# Nitrogen removal by atomic oxygen: comments in the margin

**The result under comment.** In a nitrided silicon dioxide film, steady atomic oxygen has the profile $C(x)=C_0e^{-x/l}$ and removes initially uniform bound nitrogen with rate constant $k$. Then

$$\frac{N(x,t)}{N_0}=\exp\!\left[-kC_0t\,e^{-x/l}\right],\qquad x_{1/2}(t)=l\ln\frac{kC_0t}{\ln 2}\quad\text{for } kC_0t\ge\ln 2 .$$

The depth $x_{1/2}$ is the place where half of the nitrogen is left.

### 1. At "depth", "concentration" and "rate constant"

The depth $x$ is measured inward from the exposed surface, $x=0$, to the interface with silicon, $x=d$. The coordinate is fixed to the oxide network, which neither moves nor dissolves during the exposure. $C$ and $N$ are numbers of oxygen atoms and of bound nitrogen atoms per volume, and $C_0$ is the value of $C$ just inside the surface. Exposure starts at $t=0$ with $N=N_0$ at every depth.

Removal is taken as first order in each partner:

$$\frac{\partial N}{\partial t}=-kCN .$$

The constant $k$ therefore has the dimension volume per time, and $kC$ is a frequency. Bound nitrogen does not diffuse, and released nitrogen leaves without being bound again. These two premises remove every transport and source term from the equation for $N$.

### 2. At "decays as $C_0e^{-x/l}$"

The exponential follows from a balance of diffusion and loss. Let atomic oxygen diffuse with constant coefficient $D$ and disappear in the oxide with a constant frequency $\kappa$ that does not depend on $N$. In the steady state

$$D\frac{d^2C}{dx^2}=\kappa C,\qquad l=\sqrt{D/\kappa}.$$

The general solution is a sum of $e^{-x/l}$ and $e^{+x/l}$. A second boundary condition is needed to discard the growing term. In a film of finite thickness this condition belongs to the interface. Let the interface take up oxygen atoms with velocity $v$:

$$-D\left.\frac{dC}{dx}\right|_{d}=v\,C(d).$$

With $\beta=vl/D$, the solution that equals $C_0$ at the surface is

$$\frac{C(x)}{C_0}=\frac{\cosh\frac{d-x}{l}+\beta\sinh\frac{d-x}{l}}{\cosh\frac{d}{l}+\beta\sinh\frac{d}{l}} .$$

Both hyperbolic functions satisfy the differential equation. At $x=d$ the numerator is 1 and its derivative with respect to $x$ is $-\beta/l$, which gives the interface condition.

For $\beta=1$ the numerator is $e^{(d-x)/l}$ and the denominator is $e^{d/l}$. Their quotient is $e^{-x/l}$. The stated profile thus holds throughout a finite film if $v=D/l$. This matched interface is the premise of the main derivation; comment 8 changes it.

### 3. At "integrating the rate law"

Depth enters the rate law as a label, because the equation contains no derivative with respect to $x$. At a fixed depth, $C(x)$ is also constant in time. Multiplication by $e^{kC(x)t}$ gives

$$\frac{\partial}{\partial t}\left[N e^{kC(x)t}\right]=e^{kC(x)t}\left[\frac{\partial N}{\partial t}+kC(x)N\right]=0 .$$

The bracket on the left keeps its initial value $N_0$. Hence

$$N(x,t)=N_0e^{-kC(x)t}=N_0\exp\!\left[-\theta e^{-x/l}\right],\qquad \theta=kC_0t .$$

The integrating factor avoids a division by $N$, so no assumption that $N$ differs from zero is needed. The number $\theta$ is the dimensionless exposure at the surface. Two exponentials are nested because one describes the oxygen supply over depth and the other the survival of nitrogen over time.

### 4. At "the half-removal depth"

Set $N/N_0=\tfrac12$ and take the logarithm:

$$\theta e^{-x_{1/2}/l}=\ln2 .$$

A second logarithm gives

$$x_{1/2}=l\ln\frac{\theta}{\ln 2}.$$

There is one such depth at most, since

$$\frac{\partial}{\partial x}\frac{N}{N_0}=\frac{\theta}{l}e^{-x/l}\exp\!\left[-\theta e^{-x/l}\right]>0 .$$

The nitrogen content rises strictly with depth. The solution lies at or below the surface if $\theta\ge\ln2$, that is, from the onset time

$$t_0=\frac{\ln 2}{kC_0}$$

onward. For $t<t_0$ the formula returns a negative number, which marks no place in the film: even at the surface more than half of the nitrogen is left. The solution lies inside the film as long as $x_{1/2}\le d$, which means $t\le t_0e^{d/l}$.

### 5. At "advances logarithmically"

In terms of the onset time,

$$x_{1/2}=l\ln\frac{t}{t_0},\qquad \frac{dx_{1/2}}{dt}=\frac{l}{t}.$$

The speed also follows without the explicit solution. The half-removal point keeps $kC(x_{1/2})\,t$ equal to $\ln2$. Differentiation of $\ln C(x_{1/2})+\ln t=\text{constant}$ yields

$$-\frac1l\frac{dx_{1/2}}{dt}+\frac1t=0 .$$

The front slows down because each further step inward meets an oxygen concentration smaller by a fixed factor, and the exposure must grow by the inverse factor. Doubling the time adds the depth $l\ln2$, whatever the depth already reached.

The time $t$ in these formulas runs from the start of exposure. With a clock $\tau=t-t_0$ that starts at onset, the law reads

$$x_{1/2}=l\ln\left(1+\frac{\tau}{t_0}\right).$$

Since $y/(1+y)\le\ln(1+y)\le y$ for $y\ge0$, the first part of the advance approaches the straight line $l\tau/t_0$ as $\tau/t_0\to0$. The initial speed is therefore finite, $l/t_0=lkC_0/\ln2$.

### 6. At "the profile moves inward"

The whole profile moves, and its shape stays the same. Insert $\theta=\ln2\;e^{x_{1/2}/l}$ into the result of comment 3:

$$\frac{N}{N_0}=\exp\!\left[-\ln2\;e^{-(x-x_{1/2})/l}\right].$$

Time enters through $x_{1/2}$ alone. The film shows the part of this fixed curve that lies between $x=0$ and $x=d$.

Any other level $N/N_0=f$, with $0<f<1$, lies at

$$x_f=l\ln\frac{\theta}{\ln(1/f)} .$$

The distance between the levels $\tfrac1{10}$ and $\tfrac9{10}$ is

$$\Delta=l\ln\frac{\ln 10}{\ln(10/9)} ,$$

or 3.08 times $l$. It contains neither $k$ nor $C_0$ nor $t$. A larger supply of radicals moves the transition deeper without sharpening it.

The half-removal point is not the steepest point. With $u=\theta e^{-x/l}$ the slope of $N/N_0$ is $ue^{-u}/l$. The derivative of $ue^{-u}$ with respect to $u$ is $(1-u)e^{-u}$, so the maximum is at $u=1$. There $x=l\ln\theta$ and $N/N_0=1/e$. The steepest point lies nearer to the surface than $x_{1/2}$ by $-l\ln(\ln2)$, which is 0.367 times $l$.

### 7. At "the amount of nitrogen removed"

A measurement of the total nitrogen content returns an integral over depth, not $x_{1/2}$. The areal density left in the film is

$$M=N_0\int_0^d\exp\!\left[-\theta e^{-x/l}\right]dx .$$

The substitution $u=\theta e^{-x/l}$, with $dx=-l\,du/u$, gives

$$M=N_0l\int_{\theta_d}^{\theta}\frac{e^{-u}}{u}\,du=N_0l\left[E_1(\theta_d)-E_1(\theta)\right],\qquad \theta_d=\theta e^{-d/l},$$

where $E_1(z)=\int_z^\infty (e^{-u}/u)\,du$. To expose the logarithm, use the identity

$$E_1(z)=-\gamma-\ln z+\operatorname{Ein}(z),\qquad \operatorname{Ein}(z)=\int_0^z\frac{1-e^{-u}}{u}\,du ,$$

with Euler's constant $\gamma$, for $E_1(\theta_d)$. Since $-\ln\theta_d=d/l-\ln\theta$, the removed amount expressed as a thickness of untreated film, $X=d-M/N_0$, is

$$X=l\left[\ln\theta+\gamma+E_1(\theta)-\operatorname{Ein}(\theta_d)\right].$$

Replacing $\ln\theta$ by $x_{1/2}/l+\ln(\ln2)$ gives

$$X=x_{1/2}+l\left[\gamma+\ln(\ln2)\right]+l\left[E_1(\theta)-\operatorname{Ein}(\theta_d)\right].$$

The last bracket is controlled by $0<E_1(\theta)<e^{-\theta}/\theta$ and $0<\operatorname{Ein}(\theta_d)<\theta_d$. The first bound follows from $1/u<1/\theta$ inside the integral for $u>\theta$, the second from $1-e^{-u}<u$. When $\theta$ is large and $\theta_d$ is small, the removed thickness follows the same logarithm as the front, shifted by the constant $l[\gamma+\ln(\ln2)]$, which is 0.211 times $l$.

### 8. At "the film ends at the interface"

Now let $\beta$ take any value from zero upward. Write $s=(d-x)/l$ and $S=d/l$. The profile of comment 2 is a weighted mean,

$$\frac{C}{C_0}=\frac{\cosh S\,\dfrac{\cosh s}{\cosh S}+\beta\sinh S\,\dfrac{\sinh s}{\sinh S}}{\cosh S+\beta\sinh S},$$

of the reflecting case $\beta=0$ and the absorbing limit $\beta\to\infty$. For $0<x<d$ the inequality $\tanh s<\tanh S$ makes the first ratio the larger one. Every interface with first-order uptake thus gives a profile between these two.

Comment 3 used no special form of $C(x)$. The half-removal condition is therefore $\theta\,C(x_{1/2})/C_0=\ln2$ in every case. All these profiles fall with depth, so a larger concentration puts the half-removal point deeper. The two limits are

$$x_{\rm refl}=d-l\,\operatorname{arcosh}\!\left[\frac{\ln2}{\theta}\cosh\frac dl\right],\qquad x_{\rm abs}=d-l\,\operatorname{arsinh}\!\left[\frac{\ln2}{\theta}\sinh\frac dl\right],$$

for $\theta\ge\ln2$, the first as long as the argument of arcosh is at least 1. They enclose the logarithmic result, which belongs to $\beta=1$.

Setting $x=d$ in the half-removal condition gives the arrival time at the interface,

$$t_d=t_0\left(\cosh\frac dl+\beta\sinh\frac dl\right).$$

It equals $t_0e^{d/l}$ for the matched interface, is shorter for a reflecting one, and grows without bound as $\beta\to\infty$.

### 9. At "steady", although nitrogen uses up oxygen

If each removal consumes $\nu$ oxygen atoms, the oxygen balance contains $N$, and $C$ drifts while nitrogen disappears. The error of ignoring this can be enclosed. Keep the matched interface, and let the balance hold at each instant:

$$D\frac{\partial^2C}{\partial x^2}=(\kappa+\nu kN)C,\qquad 0\le N\le N_0 .$$

Define a shorter decay length by

$$l_1=\frac{l}{\sqrt{1+r}},\qquad r=\frac{\nu kN_0}{\kappa}=\frac{\nu kN_0l^2}{D}.$$

The claim is $C_0e^{-x/l_1}\le C\le C_0e^{-x/l}$.

*Upper bound.* The difference $a=C_0e^{-x/l}-C$ satisfies $Da''-\kappa a=-\nu kNC\le0$, with $a(0)=0$ and $a'(d)=-a(d)/l$. Suppose $a$ had a negative minimum. At an interior point $a''\ge0$ and $-\kappa a>0$, so the left side would be positive, a contradiction. At $x=d$ a minimum requires $a'(d)\le0$, but a negative $a(d)$ gives $a'(d)>0$. Hence $a\ge0$.

*Lower bound.* Let $g=C_0e^{-x/l_1}$ and $b=C-g$. Since $D/l_1^2=\kappa+\nu kN_0$,

$$Db''-(\kappa+\nu kN)b=-\nu k(N_0-N)g\le0 ,$$

with $b(0)=0$ and $b'(d)=-b(d)/l+(1/l_1-1/l)g(d)$. The same two arguments exclude a negative minimum, because $1/l_1>1/l$. Hence $b\ge0$.

The rate law now integrates to $N/N_0=\exp[-k\int_0^tC\,dt']$. The bounds on $C$ carry over:

$$\exp\!\left[-\theta e^{-x/l}\right]\le\frac{N}{N_0}\le\exp\!\left[-\theta e^{-x/l_1}\right].$$

Also $C''\ge0$ and $C'(d)=-C(d)/l<0$, so $C$ falls and $N$ rises throughout the film, and the half-removal depth remains unique. For $\theta\ge\ln2$, and as long as the upper limit lies in the film,

$$\frac{l}{\sqrt{1+r}}\ln\frac{\theta}{\ln2}\;\le\;x_{1/2}\;\le\;l\ln\frac{\theta}{\ln2}.$$

As $r\to0$ the two limits merge into the logarithmic law.

### 10. At "for example": a plasma-nitrided film under low-pressure radical oxidation

Consider a model film of plasma-nitrided silicon dioxide, 8 nm thick, exposed to low-pressure oxygen radicals for 1200 s. The following parameters are assumed:

- initial bound nitrogen $N_0$: 5 × 10²¹ cm$^{-3}$, uniform over depth
- atomic oxygen just inside the surface $C_0$: 10¹⁶ cm$^{-3}$
- decay length $l$: 1.5 nm
- removal constant $k$: 10⁻¹⁸ cm$^3$ s$^{-1}$
- diffusion coefficient of atomic oxygen $D$: 10⁻⁸ cm$^2$ s$^{-1}$
- oxygen atoms consumed per removed nitrogen atom $\nu$: 1

All results below belong to this model.

**Onset.** The surface loses half of its nitrogen after $t_0=\ln2/(kC_0)$, which is 69.3 s. The exposure is longer, so a half-removal depth exists.

**Depth.** The dimensionless exposure $\theta=kC_0t$ is 12. The matched interface gives

$x_{1/2}=l\ln(\theta/\ln2)$ = 4.277 nm,

which lies inside the film. At this moment the front moves at $l/t$, or 0.0750 nm per minute. Doubling the exposure time would add 1.04 nm.

**Profile.** The distance between the levels $\tfrac1{10}$ and $\tfrac9{10}$ is 4.63 nm. The removal front is thus wider than the depth it has reached.

The remaining nitrogen fraction $N/N_0$ is plotted against depth for four exposure times from 300 s to 2400 s, each twice the one before, with the matched interface and fixed $l$ = 1.5 nm, $C_0$ = 10¹⁶ cm$^{-3}$ and $k$ = 10⁻¹⁸ cm$^3$ s$^{-1}$. Each doubling shifts the crossing with the half-removal line inward by the same 1.04 nm, and the transition does not sharpen.

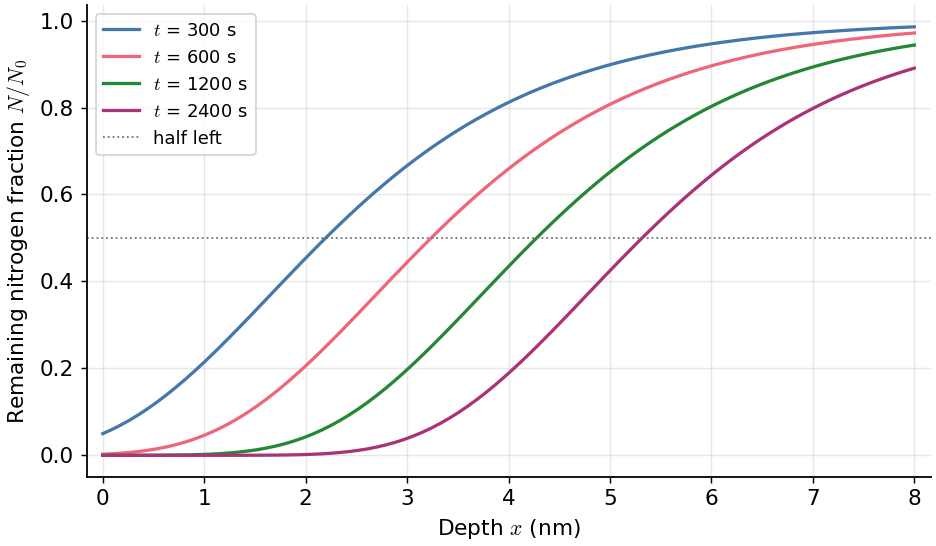

**Amount.** The film began with 4.00 × 10¹⁵ nitrogen atoms per cm$^2$ and retains 1.75 × 10¹⁵ per cm$^2$. The removed amount corresponds to 4.51 nm of untreated film.

**Interface.** A reflecting interface would put the half-removal depth at 4.288 nm, and a fully absorbing one at 4.267 nm. The arrival time at the interface is 1.44 × 10⁴ s for the matched case and 7180 s for the reflecting case.

**Oxygen consumption.** The ratio $r$ is 0.0112. With the matched interface, comment 9 places the half-removal depth between 4.253 nm and 4.277 nm.